\section*{Mixing of $2s^2$ and $2p^2$ above the $1s$ continuum}

Two electrons move around a fixed nucleus of charge $Z$. Energies are in hartree and lengths in bohr, with the nonrelativistic Hamiltonian
\begin{equation}
H=h_1+h_2+\frac1{r_{12}},\qquad h_i=-\tfrac12\nabla_i^2-\frac{Z}{r_i}. \label{eq:H}
\end{equation}
The goal is the lowest doubly excited $^1S$ state with both electrons in the shell $N=2$. For H$^-$, $Z=1$, the electron energy is counted from H($1s$) plus a free electron at rest, so $\varepsilon=E+\tfrac12$. The reference position given for this exercise is $\varepsilon=9.56$ eV.

Both $^1S$ configurations have simple angular parts. With $x=\cos\theta_{12}$, they are $1/(4\pi)$ for $s^2$ and $-\sqrt3\,x/(4\pi)$ for $p^2$; the minus sign is a phase convention. Expand
\begin{equation}
\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}P_k(x). \label{eq:multi}
\end{equation}
Averaging over $x$ leaves $k=0$ for $s^2$, $k=0$ and $2$ (weights $1$ and $\tfrac25$) for $p^2$, and $k=1$ (weight $-1/\sqrt3$) for the coupling.

\subsection*{Wrong attempt: the answer below is false}

Replace the radial $2s$ and $2p$ functions by one nodeless function with a free exponent,
\begin{equation}
u_\zeta(r)=\frac{2\zeta^{5/2}}{\sqrt3}\,r^2e^{-\zeta r},\qquad \int_0^\infty u_\zeta^2\,dr=1. \label{eq:sto}
\end{equation}
The kinetic energy per electron is $\zeta^2/6$ for $s$ and $\zeta^2/2$ for $p$, and $\langle1/r\rangle=\zeta/2$ for both. The radial repulsion integrals for $k=0,1,2$ are $93\zeta/256$, $185\zeta/768$ and $45\zeta/256$. In the basis $(s^2,p^2)$ this gives
\begin{equation}
H(\zeta)=\begin{pmatrix}
\frac{\zeta^2}{3}-Z\zeta+\frac{93\zeta}{256} & -\kappa\zeta\\
-\kappa\zeta & \zeta^2-Z\zeta+\frac{111\zeta}{256}
\end{pmatrix},\qquad \kappa=\frac{185}{768\sqrt3}. \label{eq:wrongH}
\end{equation}
Its lower root is
\begin{equation}
E_-(\zeta)=\tfrac23\zeta^2-\left(Z-\tfrac{51}{128}\right)\zeta-\zeta\sqrt{\left(\tfrac{\zeta}{3}+\tfrac{9}{256}\right)^2+\kappa^2}. \label{eq:root}
\end{equation}
Now minimise:
\begin{equation}
E_{\rm wrong}=\min_{\zeta>0}E_-(\zeta). \label{eq:fault}
\end{equation}
For $Z=1$ the minimum is at $\zeta=0.961$, with $E_{\rm wrong}=-0.3293$ hartree, or $\varepsilon=4.65$ eV. This is the wrong answer.

\subsection*{The symptom}

\textbf{Stop and predict.} Remove the repulsion and put both electrons in the shell $N=2$. What is the energy? Can repulsion lower it?

Each electron contributes $-Z^2/8$, so the sum is $-Z^2/4$, or $-\tfrac14$ hartree for H$^-$. Repulsion is positive and must raise this value. Yet $E_{\rm wrong}$ lies below it. The trial function must therefore contain something deeper than $N=2$.

That something is the $1s$ orbital. The overlap of the nodeless $s$ function with $1s$ is
\begin{equation}
S=\frac{8\sqrt3\,Z^{3/2}\zeta^{5/2}}{(\zeta+Z)^4}. \label{eq:S}
\end{equation}
At the minimum for $Z=1$, $S^2=0.720$.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:fault}. It minimises $H$ over functions that may contain $1s$, although the state sought lies above the threshold of the $1s\,kl$ continuum.

\textbf{Stop and predict.} Would a larger trial space repair the result?

No. Put one electron in $1s$ and the other in an ever more diffuse $s$ orbital. The energy of the symmetrised product tends to $-Z^2/2$. An unrestricted minimisation over $^1S$ functions therefore ends at or below $-Z^2/2$, far from the doubly excited state in character: it seeks the bottom of the whole spectrum.

\subsection*{The mended derivation}

Project $1s$ out of both coordinates:
\begin{equation}
Q=(1-P_1)(1-P_2),\qquad P_i=|1s\rangle\langle1s|_i. \label{eq:Q}
\end{equation}
This removes every $1s\,kl$ state. On functions with $Q\Psi=\Psi$, each $h_i$ has expectation value at least $-Z^2/8$, so
\begin{equation}
\langle\Psi|H|\Psi\rangle>-\frac{Z^2}{4}\qquad(\langle\Psi|\Psi\rangle=1). \label{eq:floor}
\end{equation}
The model identifies the resonance with the lowest $^1S$ eigenvalue of $QHQ$ and leaves out the level shift due to coupling with the continuum.

\textbf{Stop and predict.} Which radial functions meet the condition without further work?

The hydrogenic functions of charge $Z$ do, because they are orthogonal to $1s$:
\begin{equation}
u_{2s}=\frac{Z^{3/2}}{\sqrt2}\,r\left(1-\frac{Zr}{2}\right)e^{-Zr/2},\qquad
u_{2p}=\frac{Z^{5/2}}{2\sqrt6}\,r^2e^{-Zr/2}. \label{eq:hyd}
\end{equation}
In the projected space, $-Z^2/4$ is the lowest level of $h_1+h_2$, and its $^1S$ part is spanned by $2s^2$ and $2p^2$. Degenerate first-order theory therefore requires the matrix of $1/r_{12}$ in these two states.

Write $F^k$ for the integral of $r_<^k/r_>^{k+1}$ over two densities $u^2$, and $G^1$ for the $k=1$ integral over two products $u_{2s}u_{2p}$. Then
\begin{equation}
F^0_{ss}=\frac{77Z}{512},\quad F^0_{pp}=\frac{93Z}{512},\quad F^2_{pp}=\frac{45Z}{512},\quad G^1=\frac{45Z}{512}. \label{eq:slater}
\end{equation}
The $p^2$ element is $F^0_{pp}+\tfrac25F^2_{pp}$ and the coupling is $-G^1/\sqrt3$. Hence
\begin{equation}
W=\frac{Z}{512}\begin{pmatrix}77&-15\sqrt3\\-15\sqrt3&111\end{pmatrix}, \label{eq:W}
\end{equation}
\begin{equation}
E_\mp=-\frac{Z^2}{4}+\frac{47\mp\sqrt{241}}{256}\,Z. \label{eq:result}
\end{equation}
The coefficients of $Z$ are $0.12295$ and $0.24424$.

\textbf{Stop and predict.} In the lower state, do the electrons prefer the same side of the nucleus or opposite sides?

The ratio of the $2p^2$ to the $2s^2$ amplitude is
\begin{equation}
t=\frac{2\sqrt{241}-17}{15\sqrt3}=0.541, \label{eq:t}
\end{equation}
and the weight of $2s^2$ is $1/(1+t^2)=0.774$. Since $t>0$ and the $p^2$ angular part is $-\sqrt3\,x/(4\pi)$, the interference term averaged over the radii is proportional to $-x\int u_{2s}u_{2p}\,dr$ squared in the radial integral. It favours $x<0$: opposite sides.

\textbf{Stop and predict.} Does $2p^2\,{}^3P^e$ need the projector too?

It does not. A state $1s\,kl$ with $L=1$ has $l=1$ and odd parity, while $2p^2$ is even. In $LS$ coupling $H$ conserves $L$ and parity, so this state cannot autoionise to $1s\,kl$. Its $k=2$ weight is $-\tfrac15$, which gives
\begin{equation}
E({}^3P^e)=-\frac{Z^2}{4}+\frac{93-9}{512}Z=-\frac{Z^2}{4}+\frac{21}{128}Z \label{eq:P}
\end{equation}
to first order in the repulsion.

\subsection*{Size of the error for H$^-$}

Set $Z=1$ in the lower root of Eq.~\eqref{eq:result}: $E_-=-0.1270$ hartree. The electron energies compare as follows.

\begin{center}
\begin{tabular}{lcc}
 & $\varepsilon$ (eV) & $\varepsilon$ minus reference (eV)\\ \hline
Without projection & $4.65$ & $-4.91$\\
Projected, $2s^2$ with $2p^2$ & $10.1$ & $0.589$
\end{tabular}
\end{center}

The wrong answer lies $5.50$ eV below the mended one. By Eq.~\eqref{eq:floor}, every projected trial function gives $\varepsilon$ above $6.80$ eV. The wrong answer misses even this floor by $2.16$ eV, so no choice of projected function can reproduce it.

The plot below shows the electron energy from the unprojected root $E_-(\zeta)$ of Eq.~\eqref{eq:root} against the exponent $\zeta$ for $Z=1$; horizontal lines mark the projected result, the reference and the floor. The curve passes through all three levels on its way down and has its minimum, at $\zeta=0.961$, below the floor.

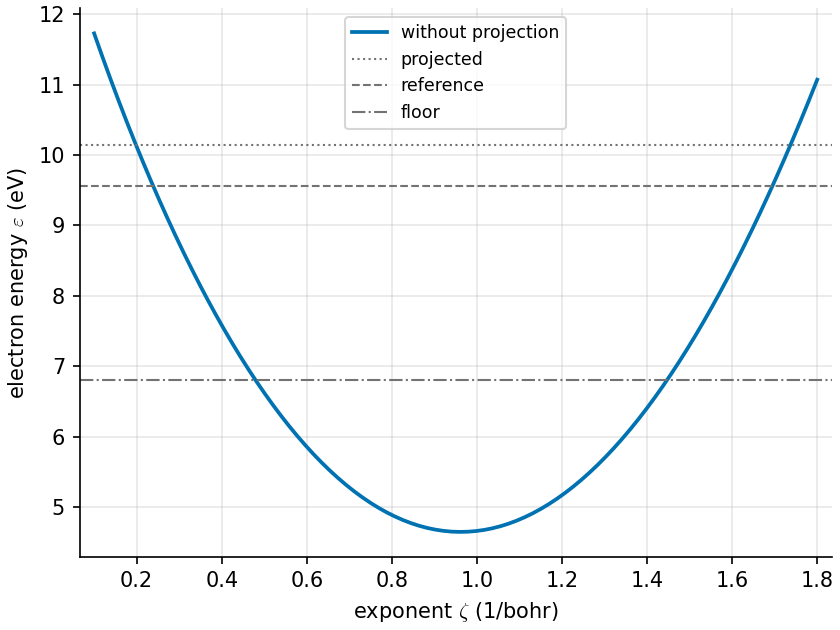

